\section*{Question: what does $N\sigma^2\ll1$ do in the residual error of a corrected mesh?}

I am modelling a $32\times32$ silicon mesh of Mach--Zehnder interferometers. Its couplers have independent Gaussian angle errors of rms $\sigma=0.02$ rad. For Haar-random targets, local correction is said to leave a normalised error $\sqrt{2/3}\,N\sigma^2$, provided $N\sigma^2\ll1$. Where does that condition enter? What is the first correction without it, and how large is it for my mesh?

\section*{Answer}

The condition enters when the distribution of target splittings is replaced by its lowest-order form over the interval that an imperfect interferometer cannot reach. For a large mesh the first correction multiplies the error by $1-N\sigma^2/2$. In your case that is a reduction by 0.64\%, partly offset by a finite-size term.

\subsection*{Model and conventions}

Take a lossless rectangular mesh with $N$ waveguides, $N$ columns and $n=N(N-1)/2$ interferometers (blocks), with ideal phase shifters and a phase screen at the output. A coupler with angle error $a$ has bar amplitude $\cos(\pi/4+a)$ and cross amplitude $i\sin(\pi/4+a)$. Two couplers with errors $a,b$ and a phase difference $\theta$ between them give the bar power
\begin{equation}
|T_{11}|^2=\sin^2(a+b)+\cos2a\,\cos2b\,\sin^2\frac{\theta}{2}.
\end{equation}
For $|a|,|b|<\pi/4$ this runs from $\sin^2(a+b)$ to $\cos^2(a-b)$. The Gaussian weight outside that range vanishes faster than any power of $\sigma$, and I extend all averages over the whole Gaussian.

Write the bar power as $\sin^2\psi$ with $0\le\psi\le\pi/2$, so that $\psi=0$ is the cross state. The reachable angles are
\begin{equation}
s\le\psi\le\frac{\pi}{2}-d,\qquad s=|a+b|,\quad d=|a-b|.
\end{equation}
Both $a+b$ and $a-b$ are Gaussian with variance $2\sigma^2$. Thus $s$ and $d$ have the same distribution, with $\langle s^2\rangle=2\sigma^2$, $\langle s^4\rangle=12\sigma^4$ and $\langle s^6\rangle=120\sigma^6$.

Local correction gives each block the reachable angle $\psi'$ nearest to its target $\psi$ and restores the target's phases at its ports. This minimises the squared Frobenius distance of that block from its target, leaving $4[1-\cos(\psi-\psi')]$. For the target matrix $U$ and the corrected mesh $U'$, define
\begin{equation}
\mathcal E^2=\frac1N\left\langle\|U'-U\|_F^2\right\rangle
=2-\frac2N\,\mathrm{Re}\left\langle\mathrm{tr}\,U^\dagger U'\right\rangle ,
\end{equation}
averaged over targets and coupler errors.

I use the known factorisation of the Haar measure in the mesh parameters. All phases and angles are independent, and the phases are uniform. For each $k=1,\dots,N-1$ there are $N-k$ blocks, said to have rank $k$, whose target angle has the cumulative distribution
\begin{equation}
F_k(\psi)=1-\cos^{2k}\psi .
\end{equation}

\subsection*{The error of one block}

Let $\epsilon_k=\langle1-\cos(\psi-\psi')\rangle$ for a block of rank $k$. Targets below $s$ contribute $\int_0^s[1-\cos(s-\psi)]\,dF_k$, which equals $\int_0^s\sin(s-\psi)F_k\,d\psi$ after integration by parts. At the bar end the same argument applies to the angle measured from $\pi/2$, whose cumulative distribution is $\sin^{2k}\psi$. Since $d$ is distributed like $s$,
\begin{equation}\label{eq:eps}
\epsilon_k=\left\langle\int_0^s\sin(s-\psi)\left[1-\cos^{2k}\psi+\sin^{2k}\psi\right]d\psi\right\rangle .
\end{equation}
The bracket is at most $(k+1)\psi^2$, and $\sin(s-\psi)\le s-\psi$. Hence $\epsilon_k\le(k+1)\langle s^4\rangle/12\le N\sigma^4$.

\subsection*{Adding the blocks}

To find a correction of relative order $N\sigma^2$, we need a bound on the interference between errors of different blocks. Inserting an independent uniform phase on every waveguide segment leaves the ensemble unchanged, because the uniform phases already present absorb it. Write each element of $U$ and $U'$ as a sum over paths. Both meshes carry the same phases, so the average removes every pair of distinct paths:
\begin{equation}
\left\langle\mathrm{tr}\,U^\dagger U'\right\rangle=\mathbf 1^{T}M_n\cdots M_1\mathbf 1,\qquad
M_j=\begin{pmatrix}\langle\sin\psi\sin\psi'\rangle&\langle\cos\psi\cos\psi'\rangle\\ \langle\cos\psi\cos\psi'\rangle&\langle\sin\psi\sin\psi'\rangle\end{pmatrix}.
\end{equation}
Here $\mathbf 1$ is the vector of ones, and $M_j$ acts as shown on the two waveguides of block $j$ and as the identity elsewhere.

If block $j$ has rank $k_j$ and $\mathbf e_j$ has ones on its two waveguides and zeros elsewhere, then $M_j\mathbf 1=\mathbf 1-\epsilon_{k_j}\mathbf e_j$. Repeated use gives
\begin{equation}
N-\left\langle\mathrm{tr}\,U^\dagger U'\right\rangle=\sum_j\epsilon_{k_j}\,\mathbf 1^{T}M_n\cdots M_{j+1}\mathbf e_j .
\end{equation}
Each $M_j$ has non-negative entries and column sums between $1-N\sigma^4$ and $1$, and a path meets at most $N$ blocks. For $N\sigma^4<1$, the factor multiplying $\epsilon_{k_j}$ therefore lies between $2(1-N\sigma^4)^N\ge2(1-N^2\sigma^4)$ and $2$. It follows that
\begin{equation}\label{eq:bound}
(1-N^2\sigma^4)\,\mathcal E_{\rm add}^2\le\mathcal E^2\le\mathcal E_{\rm add}^2,\qquad
\mathcal E_{\rm add}^2=\frac4N\sum_{k=1}^{N-1}(N-k)\,\epsilon_k .
\end{equation}
Adding the squared block errors is thus correct through first order in $N\sigma^2$. The first correction has to come from $\epsilon_k$ itself.

\subsection*{Where the assumption enters}

Near the cross state,
\begin{equation}\label{eq:F}
F_k(\psi)=k\psi^2-\frac{k(3k-1)}{6}\,\psi^4+\dots
\end{equation}
The quoted result keeps the first term. The unreachable interval has a width of order $\sigma$, so this requires $k\sigma^2\ll1$ for every rank up to $N-1$. That is the condition $N\sigma^2\ll1$.

To lowest order, the probability that a target falls in this interval is $\langle F_k(s)\rangle=2k\sigma^2$. The assumption therefore says that even a block of the highest rank rarely misses its target. In your mesh this lowest-order probability is 2.5\%.

\subsection*{The first correction}

Keep both terms of \eqref{eq:F} and the cubic term of $\sin(s-\psi)$. The cross end of \eqref{eq:eps} then contributes
\begin{equation}
\left\langle\frac{k s^4}{12}-\frac{k(6k-1)s^6}{360}\right\rangle
=k\sigma^4-\frac{k(6k-1)}{3}\,\sigma^6 .
\end{equation}
Through order $\sigma^6$, the bar end contributes $\sigma^4-\tfrac53\sigma^6$ for $k=1$, $4\sigma^6$ for $k=2$, and nothing for higher ranks. Each further power of $\sigma^2$ brings at most one more power of $k$.

Insert these terms in \eqref{eq:bound} and use
\begin{equation}
\sum_{k=1}^{N-1}(N-k)k=\frac{N(N^2-1)}{6},\qquad
\sum_{k=1}^{N-1}(N-k)k^2=\frac{N^2(N^2-1)}{12}.
\end{equation}
The result is
\begin{equation}\label{eq:series}
\mathcal E^2=\frac23N^2\sigma^4\left[A-B\,N\sigma^2+O(N^2\sigma^4)\right],
\end{equation}
with
\begin{equation}
A=1+\frac5{N^2}-\frac6{N^3},\qquad
B=1-\frac1{3N}-\frac1{N^2}-\frac{41}{3N^3}+\frac{38}{N^4}.
\end{equation}
For large $N$ both coefficients tend to $1$, and
\begin{equation}\label{eq:main}
\boxed{\;\mathcal E\simeq\sqrt{\frac23}\,N\sigma^2\left(1-\frac{N\sigma^2}{2}\right)\;}
\end{equation}
The correction is negative because $F_k(\psi)\le k\psi^2$: the lowest-order form overcounts the targets that cannot be reached.

\subsection*{A check without the expansion}

Equation \eqref{eq:eps} can also be integrated in closed form. The binomial theorem gives
\begin{equation}
\cos^{2k}\psi-\sin^{2k}\psi=4^{1-k}\sum_{\substack{1\le m\le k\\ m\ \mathrm{odd}}}\binom{2k}{k+m}\cos2m\psi .
\end{equation}
With $\int_0^s\sin(s-\psi)\cos2m\psi\,d\psi=(\cos s-\cos2ms)/(4m^2-1)$ and $\langle\cos ms\rangle=e^{-m^2\sigma^2}$, this yields
\begin{equation}\label{eq:closed}
\epsilon_k=1-e^{-\sigma^2}-4^{1-k}\sum_{\substack{1\le m\le k\\ m\ \mathrm{odd}}}\binom{2k}{k+m}\frac{e^{-\sigma^2}-e^{-4m^2\sigma^2}}{4m^2-1}.
\end{equation}
Inserted in \eqref{eq:bound}, it brackets $\mathcal E$ with no expansion in $\sigma$.

\subsection*{Size for your mesh}

For $N=32$ and $\sigma=0.02$ we have $N\sigma^2=0.0128$, $A=1.0047$ and $B=0.9882$. The lossless model gives:

\begin{center}
\begin{tabular}{lc}
\hline
Expression & $\mathcal E$ (\%)\\
\hline
Leading result, $\sqrt{2/3}\,N\sigma^2$ & 1.04512\\
Large-$N$ correction, Eq.~\eqref{eq:main} & 1.03843\\
With finite-$N$ coefficients, Eq.~\eqref{eq:series} & 1.04095\\
Bracket from Eqs.~\eqref{eq:bound} and \eqref{eq:closed} & 1.04099 to 1.04107\\
\hline
\end{tabular}
\end{center}

The correction in \eqref{eq:main} lowers the error by 0.64\% of its value, while the finite-size factor $\sqrt A$ raises it by 0.23\%. Their leading parts cancel when $N\sigma^2=5/N^2$, which for your $\sigma$ means $N\approx23$. Your mesh is larger than that, and the reduction wins.

The bracket puts the error between 0.387\% and 0.395\% below $\sqrt{2/3}\,N\sigma^2$. The series \eqref{eq:series} agrees with both ends of the bracket to a relative difference smaller than $(N\sigma^2)^2=0.016\%$.

The coupler error $\sigma$ is varied in the figure at fixed $N=32$, to show the relative change of $\mathcal E$ from $\sqrt{2/3}\,N\sigma^2$ according to the bracket and to the two approximations \eqref{eq:series} and \eqref{eq:main}. For the smallest errors the finite-size factor keeps $\mathcal E$ slightly above the leading result, while at your $\sigma=0.02$ rad the negative correction has already taken over. At larger $\sigma$ the reduction grows to several percent, the bracket widens, and both approximations fall below it as terms of relative order $N^2\sigma^4$ begin to matter.

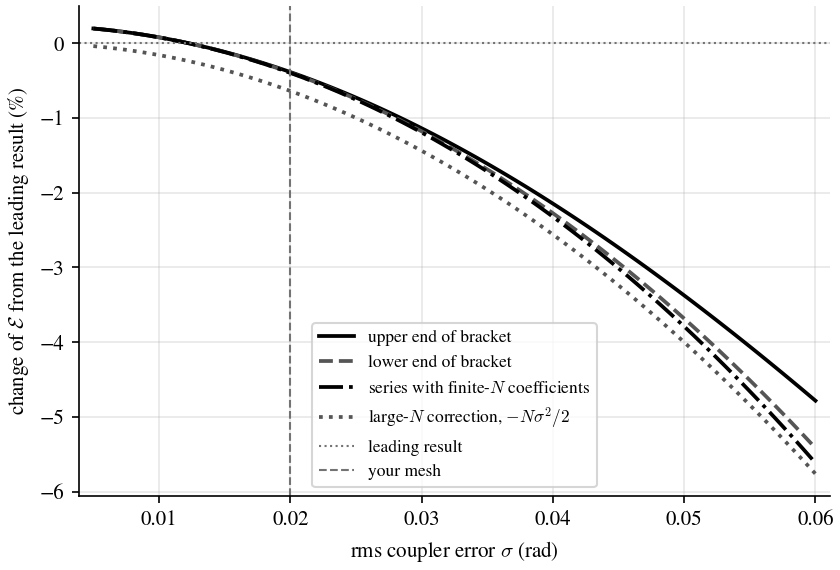

